# Phosphorus tail after phosphine switch-off: finding gas memory and segregation length

## Statement

Phosphine is switched off at $z=0$ while silicon growth continues at constant rate $G$; $z$ is the thickness grown since then. The phosphorus supply decays with time constant $t_{\rm gas}$, hence over the growth length $L=G\,t_{\rm gas}$. The segregation length $D$ is defined by $N_s=D\,C$, where $N_s$ is the areal density of phosphorus riding on the surface and $C$ is the concentration being incorporated. After steady doping at $C_0$,

$$C(z)=C_0\,\frac{L\,e^{-z/L}-D\,e^{-z/D}}{L-D}\quad(L\ne D),\qquad C(z)=C_0\left(1+\frac zD\right)e^{-z/D}\quad(L=D).$$

Let $Q=\int_0^\infty C\,dz$ be the tail dose, $S=Q/C_0$, and $m=Q^{-1}\int_0^\infty zC\,dz$ the mean distance of the tail atoms from the switch-off plane. The longer length $a$ and the shorter length $b$ of the pair $\{L,D\}$ are

$$a,\,b=\frac{S\pm\sqrt{S(4m-3S)}}{2}.$$

For $a>b$, small errors $dS$ and $dm$ carry through as

$$da=\frac{-\dfrac{b(2a+b)}{a+b}\,dS+(a+b)\,dm}{a-b},\qquad db=\frac{\dfrac{a(a+2b)}{a+b}\,dS-(a+b)\,dm}{a-b}.$$

One profile doesn't tell which of the two lengths is $L$. A second growth rate $G_B=rG$, with $t_{\rm gas}$ and $D$ unchanged, decides it through $S_B=S+(r-1)L$.

**Premises.** $G$ is constant within a run, $D$ is independent of concentration, phosphorus leaves the surface by incorporation alone, and neither diffusion in the solid nor the depth measurement broadens the profile.

## Problem

The following data were made for this exercise and rounded as measured data are. They describe two runs in a single-wafer reactor. The second figure in each row is a standard error; growth rates and the position of the switch-off plane are taken as exact.

| Quantity | Value | Standard error |
|---|---|---|
| Run A, growth rate $G$ (nm/s) | 1.0 | – |
| Run A, plateau $C_0$ (cm⁻³) | 2.05 × 10¹⁹ | 2 × 10¹⁷ |
| Run A, tail dose $Q$ (cm⁻²) | 5.30 × 10¹³ | 5 × 10¹¹ |
| Run A, mean distance $m$ (nm) | 21.3 | 0.3 |
| Run B, growth rate $G_B$ (nm/s) | 2.0 | – |
| Run B, dose over plateau $S_B$ (nm) | 33 | 2 |

Both runs have the same $t_{\rm gas}$ and $D$, and the errors are independent. Find $t_{\rm gas}$ and $D$ with their standard errors.

## Proof

**The tail.** The surface gains phosphorus from the gas and loses it to the crystal:

$$\frac{dN_s}{dt}=G\,C_0\,e^{-t/t_{\rm gas}}-G\,C.$$

The prefactor $GC_0$ is the supply that balances incorporation during steady doping. With $z=Gt$ and $N_s=DC$,

$$D\,\frac{dC}{dz}=C_0\,e^{-z/L}-C,\qquad C(0)=C_0.$$

For $L\ne D$, the trial term $A\,e^{-z/L}$ requires $A(1-D/L)=C_0$, so $A=C_0L/(L-D)$. The homogeneous solution is $B\,e^{-z/D}$, and the initial value gives $B=C_0-A=-C_0D/(L-D)$. This is the stated tail. As $L\to D$, the quotient becomes the derivative of $x\,e^{-z/x}$ with respect to $x$ at $x=D$, which is $(1+z/D)\,e^{-z/D}$.

**The ambiguity.** Exchanging $L$ and $D$ reverses the sign of both numerator and denominator. The profile is unchanged, so even an error-free profile from one run yields an unlabelled pair.

**The inversion.** Since $\int_0^\infty e^{-z/x}dz=x$ and $\int_0^\infty z\,e^{-z/x}dz=x^2$,

$$S=\frac{L^2-D^2}{L-D}=L+D,\qquad mS=\frac{L^3-D^3}{L-D}=L^2+LD+D^2=S^2-LD.$$

The sum of the lengths is therefore $S$ and their product is $S(S-m)$. They are the roots of

$$x^2-Sx+S(S-m)=0,$$

which gives the stated formula. By continuity the two moments also hold at $L=D$. Because $1-m/S=LD/(L+D)^2$ lies above 0 and at most at $1/4$, the model requires $3/4\le m/S<1$.

**The errors.** Differentiating the quadratic equation gives

$$(2x-S)\,dx=(x-2S+m)\,dS+S\,dm.$$

Insert $m=S-ab/S$ and $S=a+b$. For $x=a$, the left factor is $a-b$ and the coefficient of $dS$ is $-b-ab/S=-b(2a+b)/S$. For $x=b$, they are $-(a-b)$ and $-a(a+2b)/S$. Division yields the stated error formulas. Their common denominator $a-b$ shows that nearly equal lengths are poorly separated by these moments.

For independent errors, write $x_S$ and $x_m$ for the coefficients of $dS$ and $dm$ in $dx$. Then

$$\sigma_x^2=x_S^2\,\sigma_S^2+x_m^2\,\sigma_m^2,\qquad \frac{\sigma_S^2}{S^2}=\frac{\sigma_Q^2}{Q^2}+\frac{\sigma_{C_0}^2}{C_0^2}.$$

**The label.** In run B the gas length is $rL$, so $S_B=rL+D=S+(r-1)L$. If $x$ is tried as $L$, the residual $\delta_x=S_B-S-(r-1)x$ has the variance

$$\sigma_{\delta}^2=\sigma_{S_B}^2+\left[1+(r-1)x_S\right]^2\sigma_S^2+(r-1)^2x_m^2\,\sigma_m^2.$$

The bracket accounts for $S$ entering both directly and through $x$.

## Solution

**Step 1: the pair of lengths.** Run A gives $S=Q/C_0=$ 25.9 nm with standard error 0.35 nm. The ratio $m/S=$ 0.824 lies in the permitted interval. The square root in the inversion formula is $a-b=$ 14.1 nm, and therefore

- $a=$ 20.0 nm, standard error 0.6 nm;
- $b=$ 5.9 nm, standard error 0.8 nm.

The coefficients behind the second error are $b_S=$ 1.74 and $b_m=$ −1.84. Both exceed 1 in magnitude, so a small error in $S$ or $m$ alone causes a larger error in $b$. Raising $S$ or $m$ by its standard error and solving the quadratic equation again reproduces each linear shift of $a$ and $b$ to within one tenth.

**Step 2: the label.** Here $r=2$.

| Trial | Predicted $S_B$ (nm) | Residual $\delta$ (nm) | $\sigma_\delta$ (nm) |
|---|---|---|---|
| $L=b,\ D=a$ | 31.8 | 1.2 | 2.3 |
| $L=a,\ D=b$ | 45.8 | -12.8 | 2.1 |

The first residual is smaller than its standard error; the second is more than five times its standard error. The data select $L=b$ and $D=a$.

Which of the two lengths found in run A stretches with the growth rate? The plot shows the tail dose over plateau against growth rate for both assignments, with $t_{\rm gas}$ and $D$ held fixed in each at the values that follow from $a=$ 20.0 nm and $b=$ 5.9 nm. The lines cross at run A, which therefore cannot tell them apart, while the point of run B lies close to the line for $L=b$ and far below the other.

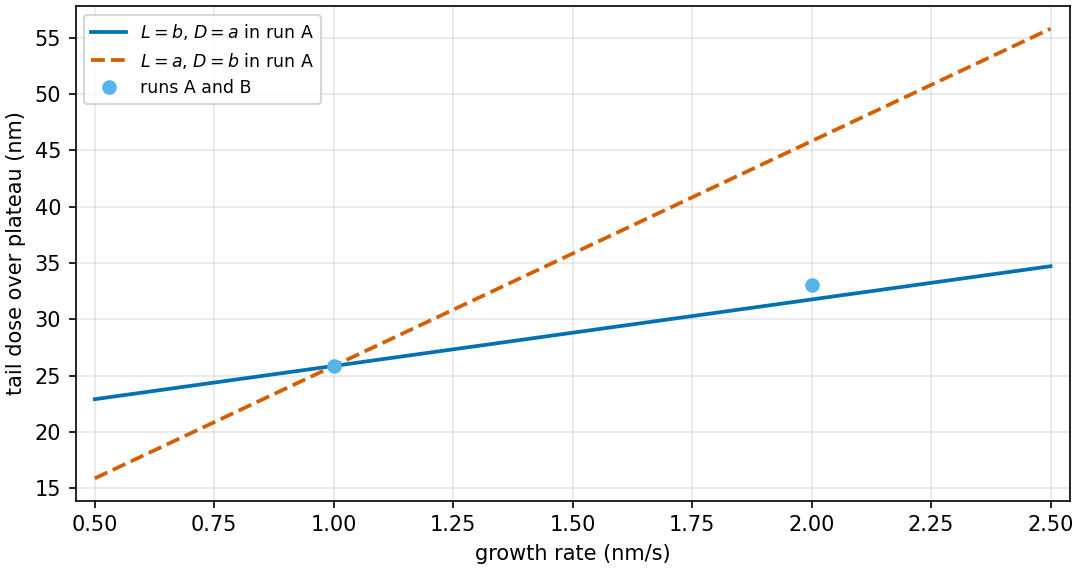

**Step 3: the parameters.** With $t_{\rm gas}=L/G$ and $\sigma_t=\sigma_b/G$,

- **gas memory:** $t_{\rm gas}=$ 5.9 s, standard error 0.8 s;
- **segregation length:** $D=$ 20.0 nm, standard error 0.6 nm.

**Consequence for the far tail.** Since $L<D$, the ratio of the gas term to the segregation term, in magnitude $(L/D)\,e^{-z(1/L-1/D)}$, tends to zero. The far tail thus approaches $C_0\,\dfrac{D}{D-L}\,e^{-z/D}$ and falls by a factor of ten per $D\ln 10=$ 45.9 nm, with standard error 1.4 nm. In this model, a shorter gas memory lowers the prefactor of the far tail but leaves its decay length unchanged.